# Penetration length of plating current in a blind via

I take a blind cylindrical via of open radius $R$ and depth $L$, with a conducting seed of thickness $t$ on its wall. I want the wall current density as a function of depth when both the seed and the electrolyte resist the current.

## Premises and signs

The coordinate $z$ runs from the mouth, $z=0$, to the floor, $z=L$. I work under these premises.

1. The state is steady: no charge accumulates in the seed, the electrolyte or the interface between them.
2. The electrolyte is ohmic with uniform conductivity $\kappa$. Its composition is uniform, so there is no diffusion potential and no depletion with depth.
3. The electrolyte potential $\phi_e(z)$ is uniform over each cross-section of area $\pi R^2$.
4. The seed is ohmic with resistivity $\rho$ and uniform thickness $t\ll R$. Its potential is $\phi_s(z)$ and its conducting cross-section is $2\pi R t$.
5. An insulating liner lies behind the seed, on wall and floor alike. No current leaves the via through it.
6. Current enters and leaves the via at the mouth: the electrolyte column connects to the bath there, and the seed connects to the metal on the wafer surface.
7. The polarization of the wall is linear, with the same resistance $R_p$ (ohm times area) at every depth.
8. The current plated on the floor disc is set to zero. I lift this premise near the end to find what it costs.

Let $V_0$ be the value of $\phi_s-\phi_e$ at which the net interfacial current vanishes. I take it to be the same at every depth. I define the overpotential so that it is positive for deposition:

$$\eta(z)=V_0-\left[\phi_s(z)-\phi_e(z)\right]=V_0+\phi_e(z)-\phi_s(z).$$

The wall current density $i$ is positive when it flows from electrolyte to seed. Linear polarization then reads

$$i(z)=\frac{\eta(z)}{R_p}.$$

For a smooth kinetic law $i(\eta)$ with $i(0)=0$ and a positive slope there, this is the first Taylor term, and $1/R_p$ is the slope $di/d\eta$ at $\eta=0$.

## Current balance on a slice

Let $I_e(z)$ and $I_s(z)$ be the currents in the electrolyte and in the seed, both counted positive toward the floor. Ohm's law in each conductor gives

$$I_e=-\pi R^2\kappa\,\frac{d\phi_e}{dz},\qquad I_s=-\frac{2\pi R t}{\rho}\,\frac{d\phi_s}{dz}.$$

Between $z$ and $z+dz$ the wall has area $2\pi R\,dz$. The current $2\pi R\,i\,dz$ leaves the electrolyte there and enters the seed. Since no charge accumulates,

$$\frac{dI_e}{dz}=-2\pi R\,i,\qquad \frac{dI_s}{dz}=+2\pi R\,i.$$

Adding the two balances shows that $I_e+I_s$ is independent of $z$. At the floor the sum is zero, because the liner passes no current. Therefore

$$I_s(z)=-I_e(z)$$

at every depth. What the electrolyte carries down, the seed carries back up to the mouth.

## The two resistances add

I introduce two quantities, each with the unit of ohm:

$$r_s=\frac{\rho}{t},\qquad r_e=\frac{2}{\kappa R},\qquad r=r_s+r_e.$$

The first is the sheet resistance of the seed. The second is the sheet resistance that a wall film would need in order to have the same resistance per length as the electrolyte column, since

$$\frac{1}{\pi R^2\kappa}=\frac{r_e}{2\pi R},\qquad \frac{\rho}{2\pi R t}=\frac{r_s}{2\pi R}.$$

With $I_s=-I_e$, Ohm's law becomes

$$\frac{d\phi_e}{dz}=-\frac{r_e}{2\pi R}I_e,\qquad \frac{d\phi_s}{dz}=+\frac{r_s}{2\pi R}I_e.$$

The signs are opposite because the two currents are opposite. The overpotential contains the difference $\phi_e-\phi_s$, so the two resistances add:

$$\frac{d\eta}{dz}=\frac{d\phi_e}{dz}-\frac{d\phi_s}{dz}=-\frac{r}{2\pi R}\,I_e. \tag{1}$$

The electrolyte balance with linear polarization is

$$\frac{dI_e}{dz}=-\frac{2\pi R}{R_p}\,\eta. \tag{2}$$

I differentiate (1), using the uniformity of $r$ and $R$, and insert (2):

$$\frac{d^2\eta}{dz^2}=-\frac{r}{2\pi R}\frac{dI_e}{dz}=\frac{r}{R_p}\,\eta.$$

This is

$$\frac{d^2\eta}{dz^2}=\frac{\eta}{\lambda^2},\qquad \boxed{\lambda^2=\frac{R_p}{\rho/t+2/(\kappa R)}}$$

The numerator has the unit of ohm times area and the denominator that of ohm, so $\lambda$ is a length.

## Boundary conditions and profile

At the mouth I prescribe $\eta(0)=\eta_0$. At the floor premise 8 gives $I_e(L)=0$, and (1) turns this into

$$\left.\frac{d\eta}{dz}\right|_{z=L}=0.$$

The general solution, written from the floor upward, is

$$\eta=A\cosh\frac{L-z}{\lambda}+B\sinh\frac{L-z}{\lambda}.$$

Its slope at $z=L$ is $-B/\lambda$, so $B=0$. The mouth condition gives $A=\eta_0/\cosh(L/\lambda)$. Hence

$$\boxed{\frac{i(z)}{i(0)}=\frac{\eta(z)}{\eta_0}=\frac{\cosh\left[(L-z)/\lambda\right]}{\cosh(L/\lambda)}}$$

The first equality holds because $R_p$ is the same at every depth. At the foot of the wall the ratio is

$$u=\frac{i(L)}{i(0)}=\frac{1}{\cosh(L/\lambda)}.$$

## Why $\lambda$ is a penetration length

The addition theorem for $\cosh$ gives

$$\frac{\eta(z)}{\eta_0}=\cosh\frac{z}{\lambda}-\sinh\frac{z}{\lambda}\,\tanh\frac{L}{\lambda}.$$

At fixed $z$, the limit $L/\lambda\to\infty$ sends the last factor to 1, and

$$\frac{\eta(z)}{\eta_0}\to e^{-z/\lambda}.$$

In a deep via, the wall current density far from the floor therefore falls by a factor $e$ over each length $\lambda$. In the opposite limit, $L/\lambda\to0$, the expansion of $1/\cosh$ gives

$$1-u=\frac{1}{2}\left(\frac{L}{\lambda}\right)^2+O\!\left(\frac{L^4}{\lambda^4}\right).$$

The first loss of uniformity is thus quadratic in depth.

For a required ratio $u$ between 0 and 1, I invert the floor formula. The largest depth that meets the requirement is

$$L_u=\lambda\,\operatorname{arcosh}\frac{1}{u},$$

since $\cosh$ increases for positive argument.

## Total current and mean

The current entering the electrolyte column at the mouth equals the current plated on the whole wall:

$$I_e(0)=\int_0^L 2\pi R\,\frac{\eta}{R_p}\,dz=\frac{2\pi R\,\lambda\,\eta_0}{R_p}\tanh\frac{L}{\lambda}.$$

Equation (1) gives the same value from the slope at the mouth:

$$-\frac{2\pi R}{r}\left.\frac{d\eta}{dz}\right|_{0}=\frac{2\pi R\,\eta_0}{r\lambda}\tanh\frac{L}{\lambda},$$

and $1/(r\lambda)=\lambda/R_p$ by the definition of $\lambda$. Dividing the total by the wall area and by $i(0)$ gives the mean:

$$\frac{\langle i\rangle}{i(0)}=\frac{\lambda}{L}\tanh\frac{L}{\lambda}.$$

## Where the voltage is lost

Equation (1) and the two forms of Ohm's law before it give $d\phi_e/dz=(r_e/r)\,d\eta/dz$ and $d\phi_s/dz=-(r_s/r)\,d\eta/dz$. Integrating from the mouth,

$$\phi_e(0)-\phi_e(z)=\frac{r_e}{r}\left[\eta_0-\eta(z)\right],\qquad \phi_s(z)-\phi_s(0)=\frac{r_s}{r}\left[\eta_0-\eta(z)\right].$$

The electrolyte potential falls toward the floor and the seed potential rises. Both changes reduce $\eta$, in the ratio $r_e:r_s$.

I check the bookkeeping with an energy balance. From (1) and (2),

$$-\frac{d}{dz}\left(\eta I_e\right)=\frac{r_e}{2\pi R}I_e^2+\frac{r_s}{2\pi R}I_s^2+2\pi R\,\frac{\eta^2}{R_p}.$$

The three terms are the heating per length in the electrolyte, the heating per length in the seed, and the power per length spent on driving the interface away from zero current. With $I_e(L)=0$, the integral over depth says that $\eta_0I_e(0)$ pays for all three.

## Which quantity controls the length

Taking the logarithm of $\lambda^2$ and differentiating one parameter at a time,

$$\frac{\partial\ln\lambda}{\partial\ln R_p}=\frac12,\qquad \frac{\partial\ln\lambda}{\partial\ln t}=\frac{r_s}{2r},\qquad \frac{\partial\ln\lambda}{\partial\ln\kappa}=\frac{\partial\ln\lambda}{\partial\ln R}=\frac{r_e}{2r}.$$

The larger of the two resistances decides which conductor is worth improving. They are equal at the seed thickness

$$t_*=\frac{\rho\kappa R}{2}.$$

For $t\gg t_*$ the electrolyte term dominates and $\lambda\to\sqrt{\kappa R R_p/2}$. For $t\ll t_*$ the seed term dominates and $\lambda\to\sqrt{R_p t/\rho}$.

## The cost of neglecting the floor

I now replace premise 8. The floor disc, of area $\pi R^2$, carries metal at the potential $\phi_s(L)$, faces electrolyte at $\phi_e(L)$, and has the same $R_p$ and $V_0$ as the wall. The electrolyte then delivers to the floor

$$I_e(L)=\pi R^2\,\frac{\eta(L)}{R_p}.$$

The floor metal returns this current through the seed, so $I_s=-I_e$ still holds and (1) remains valid. It gives

$$\left.\frac{d\eta}{dz}\right|_{L}=-\frac{r}{2\pi R}\,\frac{\pi R^2\eta(L)}{R_p}=-\frac{R}{2\lambda^2}\,\eta(L).$$

In the general solution $A=\eta(L)$ and the slope is $-B/\lambda$, so $B=\eta(L)R/(2\lambda)$. The floor-to-mouth ratio becomes

$$u_f=\frac{1}{\cosh(L/\lambda)+\dfrac{R}{2\lambda}\sinh(L/\lambda)}=\frac{u}{1+\dfrac{R}{2\lambda}\tanh(L/\lambda)}.$$

Since $\tanh<1$, the relative reduction $1-u_f/u$ is smaller than $R/(2\lambda)$. For the floor-to-mouth ratio, neglecting the floor current is justified when $R\ll2\lambda$.

## Numerical illustration

I treat a model via with a cobalt seed in a weakly conducting alkaline bath. The open diameter is 3 µm, so $R=$ 1.50 µm, and the depth is 50 µm. The mouth overpotential is set to 5 mV. The material parameters are assumed:

| Assumed parameter | Value |
|---|---|
| seed thickness $t$ | 20 nm |
| seed resistivity $\rho$ | 200 Ω nm |
| bath conductivity $\kappa$ | 1 Ω⁻¹ m⁻¹ |
| polarization resistance $R_p$ | 10 Ω cm² |

The results below belong to this model. The two resistances are

$$r_s=\frac{\rho}{t}=10\ \Omega,\qquad r_e=\frac{2}{\kappa R}=1.33 × 10⁶\ \Omega.$$

The electrolyte term exceeds the seed term by a factor of 1.33 × 10⁵. The penetration length follows:

$$\lambda=\sqrt{\frac{R_p}{r_s+r_e}}=27.4\ \text{µm},\qquad \frac{L}{\lambda}=1.83.$$

| Result | Value |
|---|---|
| current density at the mouth | 0.500 mA/cm² |
| current density at the foot of the wall | 0.157 mA/cm² |
| ratio $u$, foot to mouth | 0.314 |
| mean wall current density relative to the mouth | 0.520 |
| total wall current | 1.23 nA |
| potential drop along the electrolyte | 3.43 mV |
| potential rise along the seed | 25.7 nV |

With the floor plated at the same $R_p$, the ratio is $u_f=$ 0.306 instead of 0.314, a relative reduction of 2.53 %.

The depth at which the foot of the wall receives half the mouth current density is $\lambda\operatorname{arcosh}2=$ 36.1 µm, less than the depth of this via. To reach one half at the full depth with the same conductors, $R_p$ would have to be

$$R_p=(r_s+r_e)\left(\frac{L}{\operatorname{arcosh}2}\right)^2=19.2\ \Omega\,\text{cm}^2.$$

Doubling the bath conductivity at the original $R_p$ raises $\lambda$ to 38.7 µm and the ratio $u$ to 0.511. Doubling the seed thickness, by contrast, lengthens $\lambda$ by a relative amount of 1.87 × 10⁻⁶. The formal crossover thickness $t_*$ is 1.50 × 10⁻⁴ nm, far below the assumed seed thickness. In this model the electrolyte in the via sets the penetration length, and a thicker seed doesn't repair the nonuniformity.

The plot below shows the wall profile $i(z)/i(0)$ without floor current for the assumed bath conductivity and for twice that value, with $R$, $L$, $t$, $\rho$ and $R_p$ held at the values above. Doubling $\kappa$ lifts the whole profile below the mouth, most strongly toward the floor. The deep-via limit $e^{-z/\lambda}$, drawn for the assumed $\kappa$, keeps falling where the full profile levels off, and at the foot of the wall it gives only 0.161 instead of 0.314.

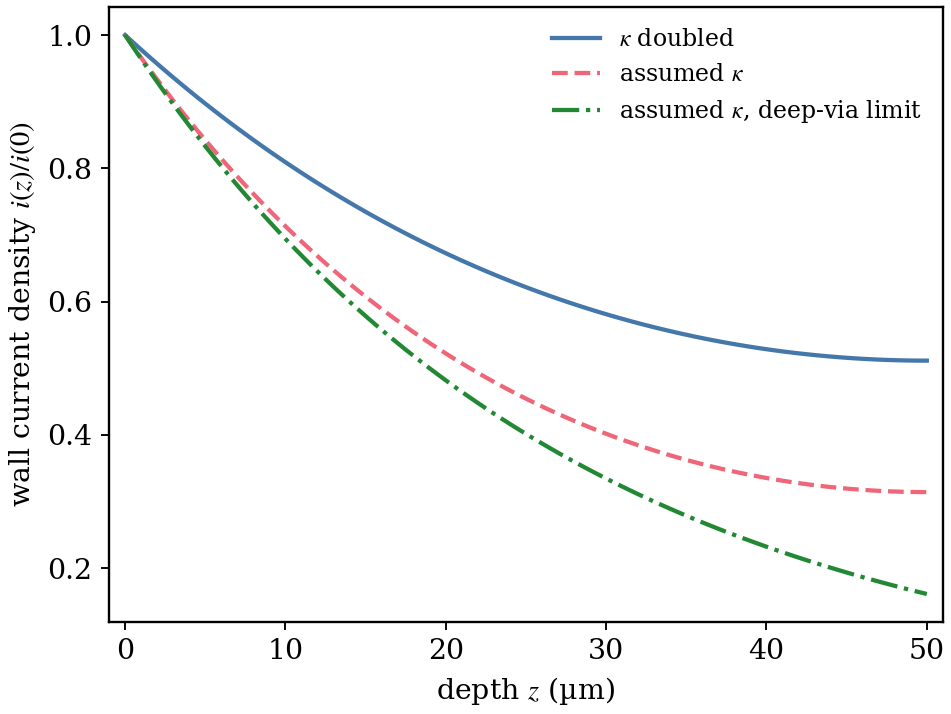

